# Saturation current with a cryogenically reduced critical field

**The statement under comment.** An n-channel transistor has channel length $L$, width $W$, gate capacitance per area $C_{ox}$ and overdrive $V_{ov}=V_{GS}-V_T>0$. Its electrons drift with low-field mobility $\mu$ and saturation velocity $v_{sat}$. With

$$v=\frac{\mu E}{1+E/E_c},\qquad E_c=\frac{v_{sat}}{\mu},$$

the saturation voltage and current are

$$V_{Dsat}=E_cL\left[\sqrt{1+\frac{2V_{ov}}{E_cL}}-1\right],\qquad I_{Dsat}=WC_{ox}v_{sat}\,(V_{ov}-V_{Dsat}).$$

If cooling multiplies $\mu$ by more than it multiplies $v_{sat}$, the current at fixed overdrive grows by a smaller factor than the mobility. The comments below derive each part.

## Beside "critical field"

Here $E$ and $v$ are magnitudes. At $E=E_c$ the velocity is $\mu E_c/2=v_{sat}/2$, so $E_c$ is the field of half the saturation velocity. For every finite field

$$\frac{v}{v_{sat}}=\frac{E/E_c}{1+E/E_c}<1,$$

and the ratio tends to 1 as $E\to\infty$.

The model has two independent transport parameters, $\mu$ and $v_{sat}$; the critical field follows from them. Let cooling change them by the factors

$$m=\frac{\mu_{cold}}{\mu_{warm}},\qquad r=\frac{v_{sat,cold}}{v_{sat,warm}}.$$

Then $E_c$ changes by the factor $r/m$. Cooling therefore reduces the critical field when $m>r$, which is the case treated here.

## Beside "the charge under the gate"

Let $x$ run from the source, $x=0$, to the drain end of the channel, $x=L$. Let $V(x)$ be the channel potential relative to the source, with $V(0)=0$ and $V(L)=V_D$. The premises are:

1. The mobile charge per area has magnitude $C_{ox}(V_{ov}-V)$. The threshold is taken as constant along the channel.
2. The current is drift current. Diffusion is left out.
3. $\mu$ and $v_{sat}$ are constant along the channel.
4. The contacts have no series resistance, and no carriers leave or enter the channel between its ends.
5. The state is steady.

The field magnitude is $E=dV/dx$, and $I$ denotes the magnitude of the drain current. Premises 4 and 5 make $I$ the same at every $x$:

$$I=WC_{ox}(V_{ov}-V)\,\frac{\mu E}{1+E/E_c}.$$

Temperature enters this equation through $\mu$, $v_{sat}$ and the threshold contained in $V_{ov}$. No thermal voltage appears, because diffusion has been left out.

## Beside "integrate along the channel"

The velocity is nonlinear in the field, yet the integral needs no knowledge of $E(x)$. Multiply the current equation by $1+E/E_c$ and insert $E=dV/dx$:

$$I\left(1+\frac{1}{E_c}\frac{dV}{dx}\right)=WC_{ox}\mu\,(V_{ov}-V)\frac{dV}{dx}.$$

Each term is now either a constant or a function of $V$ times $dV/dx$. Integration from $x=0$ to $x=L$ gives

$$I\left(L+\frac{V_D}{E_c}\right)=WC_{ox}\mu\left(V_{ov}V_D-\frac{V_D^2}{2}\right).$$

Introduce two abbreviations, a voltage and a current per voltage:

$$a=E_cL,\qquad K=WC_{ox}v_{sat}.$$

Multiplying the integrated equation by $E_c$ and using $\mu E_c=v_{sat}$ yields

$$I(V_D)=K\,\frac{V_{ov}V_D-V_D^2/2}{a+V_D}.$$

## Beside "saturation is the maximum"

Setting $dI/dV_D=0$ needs a reason: a maximum of a formula is not by itself a physical condition. The reason lies in the sign of the field.

Solve the local current equation for the field. With $K$ it reads

$$I=\frac{E}{E_c}\bigl[K(V_{ov}-V)-I\bigr].$$

For $I>0$ and a finite $E>0$, the bracket must be positive at every point of the channel. The bracket decreases as $V$ rises, so the condition is tightest at the drain:

$$I<K(V_{ov}-V_D).$$

Now differentiate $(a+V_D)\,I(V_D)=K(V_{ov}V_D-V_D^2/2)$ with respect to $V_D$:

$$(a+V_D)\frac{dI}{dV_D}=K(V_{ov}-V_D)-I(V_D).$$

The right side is the same bracket, taken at the drain. Hence a rising characteristic and a finite positive field throughout the channel are equivalent conditions. On the falling branch the formula contradicts the equation from which it was integrated.

The maximum thus marks the end of the range in which the whole length $L$ obeys the drift equation with a finite field. For larger $V_D$ a further premise is needed:

6. The current keeps its maximum value. The additional voltage drops in a region at the drain whose length is neglected against $L$.

## Beside "the square root"

Insert $I(V_D)$ into the slope equation and multiply by $(a+V_D)/K$:

$$\frac{(a+V_D)^2}{K}\frac{dI}{dV_D}=(V_{ov}-V_D)(a+V_D)-V_{ov}V_D+\frac{V_D^2}{2}.$$

Expanding the product gives $aV_{ov}+V_{ov}V_D-aV_D-V_D^2$. The terms $V_{ov}V_D$ cancel, and the right side becomes

$$aV_{ov}-aV_D-\frac{V_D^2}{2}.$$

This expression is positive at $V_D=0$ and decreases for $V_D\ge 0$. It changes sign once, from plus to minus, so the stationary point is the maximum. Its position satisfies

$$V_{Dsat}^2+2aV_{Dsat}-2aV_{ov}=0.$$

The roots are $-a\pm\sqrt{a^2+2aV_{ov}}$. The lower sign gives a negative voltage; the upper sign gives

$$V_{Dsat}=a\left[\sqrt{1+\frac{2V_{ov}}{a}}-1\right].$$

## Beside "the current is charge times saturation velocity"

At the maximum the slope equation reads $0=K(V_{ov}-V_{Dsat})-I_{Dsat}$. Therefore

$$I_{Dsat}=K(V_{ov}-V_{Dsat})=WC_{ox}v_{sat}(V_{ov}-V_{Dsat}).$$

No saturation velocity was imposed at the drain. It came out of the maximum. But the velocity law gives $v<v_{sat}$ at every finite field, so the field must diverge at $x=L$. The potential profile shows how.

Put $I=I_{Dsat}$ into the local equation. The bracket becomes $K(V_{Dsat}-V)$, and

$$\frac{dV}{dx}=E_c\,\frac{V_{ov}-V_{Dsat}}{V_{Dsat}-V}.$$

Separate the variables and integrate from $x$ to $L$:

$$\frac{(V_{Dsat}-V)^2}{2}=E_c(V_{ov}-V_{Dsat})(L-x).$$

At $x=0$ this is $V_{Dsat}^2=2a(V_{ov}-V_{Dsat})$, the quadratic equation found above. Dividing the general relation by its value at $x=0$ gives

$$V(x)=V_{Dsat}\left[1-\sqrt{1-\frac{x}{L}}\right],\qquad E(x)=\frac{V_{Dsat}}{2L\sqrt{1-x/L}}.$$

The field diverges as an inverse square root, while its integral, the voltage, stays finite. The drain charge is $C_{ox}(V_{ov}-V_{Dsat})$ per area, which is positive: saturation occurs before the channel charge vanishes.

## Beside "how far into velocity saturation"

One dimensionless number decides this:

$$u=\frac{V_{ov}}{E_cL}=\frac{\mu V_{ov}}{v_{sat}L},\qquad s=\sqrt{1+2u}.$$

Since $u=(s^2-1)/2=(s-1)(s+1)/2$, the saturation voltage is

$$V_{Dsat}=a(s-1)=V_{ov}\frac{s-1}{u}=\frac{2V_{ov}}{s+1}.$$

Because $s>1$, this lies below $V_{ov}$. Subtraction from $V_{ov}$ gives the current in the form

$$I_{Dsat}=WC_{ox}v_{sat}V_{ov}\,g,\qquad g=\frac{s-1}{s+1}.$$

The factor $g$ has a direct meaning. At the source the charge per area is $C_{ox}V_{ov}$, so $g$ is the source velocity divided by $v_{sat}$.

Two limits follow.

- For $u\to0$, $s-1\to u$ and $g\to u/2$. The current becomes $WC_{ox}\mu V_{ov}^2/(2L)$, the square law, which is proportional to mobility.
- For $u\to\infty$, $g\to1$. The current becomes $WC_{ox}v_{sat}V_{ov}$, which contains no mobility.

At unchanged length and overdrive, a reduced critical field raises $u$ and moves the transistor from the first limit towards the second.

## Beside "current grows less than mobility"

Differentiate $\ln g=\ln(s-1)-\ln(s+1)$:

$$\frac{d\ln g}{ds}=\frac{1}{s-1}-\frac{1}{s+1}=\frac{2}{s^2-1}=\frac1u,\qquad \frac{ds}{du}=\frac1s.$$

Multiplying the two derivatives by $u$ gives

$$\frac{d\ln g}{d\ln u}=\frac1s.$$

Since $u=\mu V_{ov}/(v_{sat}L)$, the local power-law exponents of $I_{Dsat}$ can be read off. Each holds with the other listed quantities fixed.

| Quantity varied | Exponent of $I_{Dsat}$ |
|---|---|
| $\mu$ | $1/s$ |
| $v_{sat}$ | $1-1/s$ |
| $V_{ov}$ | $1+1/s$ |
| $L$ | $-1/s$ |

The exponents of $\mu$ and $v_{sat}$ add up to 1. What the current loses in sensitivity to mobility, it gains in sensitivity to saturation velocity.

## Beside "the gain on cooling"

Compare the same transistor, warm and cold, at equal $V_{ov}$ and equal $C_{ox}$. The current gain is

$$G=\frac{I_{cold}}{I_{warm}}=r\,\frac{g(u_{cold})}{g(u_{warm})},\qquad \frac{u_{cold}}{u_{warm}}=\frac mr.$$

Its dependence on length follows from the last row of the table:

$$\frac{d\ln G}{d\ln L}=\frac{1}{s_{warm}}-\frac{1}{s_{cold}}.$$

For $m>r$ we have $s_{cold}>s_{warm}$, and the derivative is positive. The gain therefore shrinks steadily as the channel is shortened. For $L\to\infty$ both factors $g$ are $u/2$, and $G\to r(m/r)=m$. For $L\to0$ both are 1, and $G\to r$. Hence

$$r<G<m\qquad(m>r,\ 0<L<\infty).$$

A sharper estimate uses the exponent. Integration gives

$$\ln\frac Gr=\int_{u_{warm}}^{u_{cold}}\frac{du}{u\sqrt{1+2u}}.$$

The factor $1/\sqrt{1+2u}$ falls from $1/s_{warm}$ to $1/s_{cold}$ over the interval. Replacing it by its end values yields

$$r\left(\frac mr\right)^{1/s_{cold}}<G<r\left(\frac mr\right)^{1/s_{warm}}.$$

There is also a ceiling that no cold mobility can pass. Since $g(u_{cold})<1$,

$$G<\frac{r}{g(u_{warm})}=r\,\frac{s_{warm}+1}{s_{warm}-1}.$$

Equal overdrive is a convention of this comparison. If the gate voltage is held fixed and the threshold shifts, each current must be computed with its own $V_{ov}$; the bounds above then no longer apply as written.

## Beside "put in numbers": a micrometre channel in the cold

Take a model silicon n-MOSFET with $L=$ 1 µm and $W=$ 10 µm, at 10 K and, for comparison, at 300 K. The overdrive is 1 V at both temperatures. The gate oxide has an assumed thickness of 5 nm and an assumed relative permittivity $\varepsilon_{ox}=$ 3.9, so that $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$. The mobilities and saturation velocities in the first two rows of the table are assumed as well. The drain voltage equals $V_{ov}$, which exceeds $V_{Dsat}$ at both temperatures.

| Quantity | at 300 K | at 10 K |
|---|---|---|
| $\mu$ in cm²/(V s), assumed | 400 | 4000 |
| $v_{sat}$ in m/s, assumed | 80000 | 100000 |
| $E_c=v_{sat}/\mu$ in V/µm | 2 | 0.250 |
| $E_cL$ in V | 2 | 0.250 |
| $u=V_{ov}/(E_cL)$ | 0.500 | 4 |
| $s=\sqrt{1+2u}$ | 1.41 | 3 |
| $V_{Dsat}=2V_{ov}/(s+1)$ in V | 0.828 | 0.500 |
| $g=(s-1)/(s+1)$ | 0.172 | 0.500 |
| $I_{Dsat}$ in mA | 0.948 | 3.45 |

The mobility gain is $m=$ 10, and the velocity gain is $r=$ 1.25. The current gain is

$G=$ 3.64.

It lies between the bounds 2.50 and 5.44 obtained from the end-point exponents. The ceiling for unlimited cold mobility is 7.29, which is below the mobility gain: at this length and overdrive, no cold mobility would let the model current grow by the factor $m$.

The current gain rises steadily with channel length, from near the velocity gain $r$ in short channels towards the mobility gain $m$ in long ones. Plotted is $G$ against $L$ at an overdrive of 1 V, with the mobilities and saturation velocities of the table held fixed.

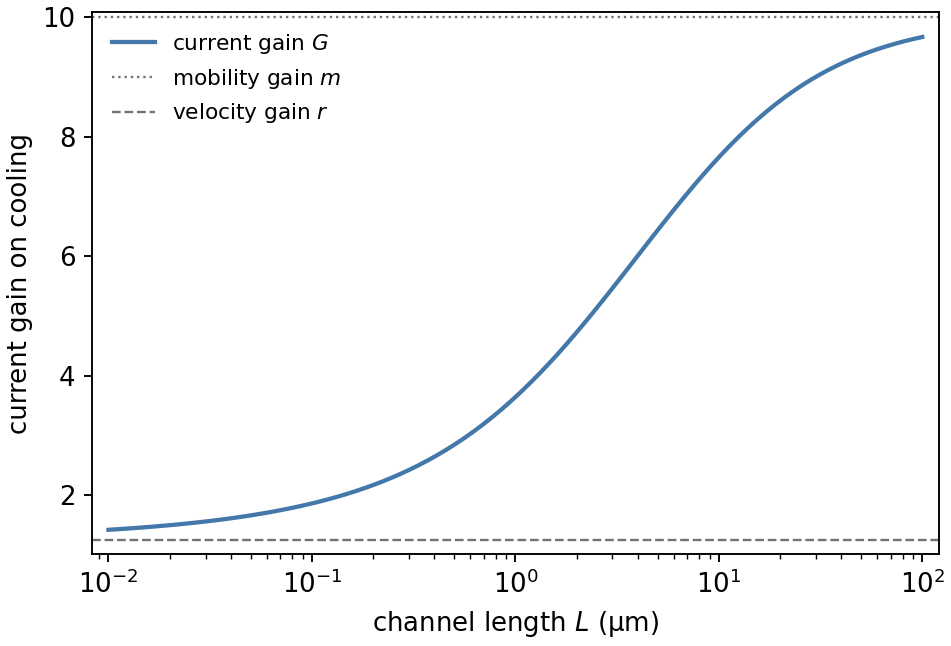

The local exponent of the current with respect to mobility falls from 0.707 to 0.333 on cooling. The square law with the cold mobility would give 13.8 mA, and the cold model current $I_{Dsat}$ is 0.250 times that value. These numbers belong to the model with its assumed transport parameters. Within it, the cold saturation current of the micrometre channel is 3.45 mA.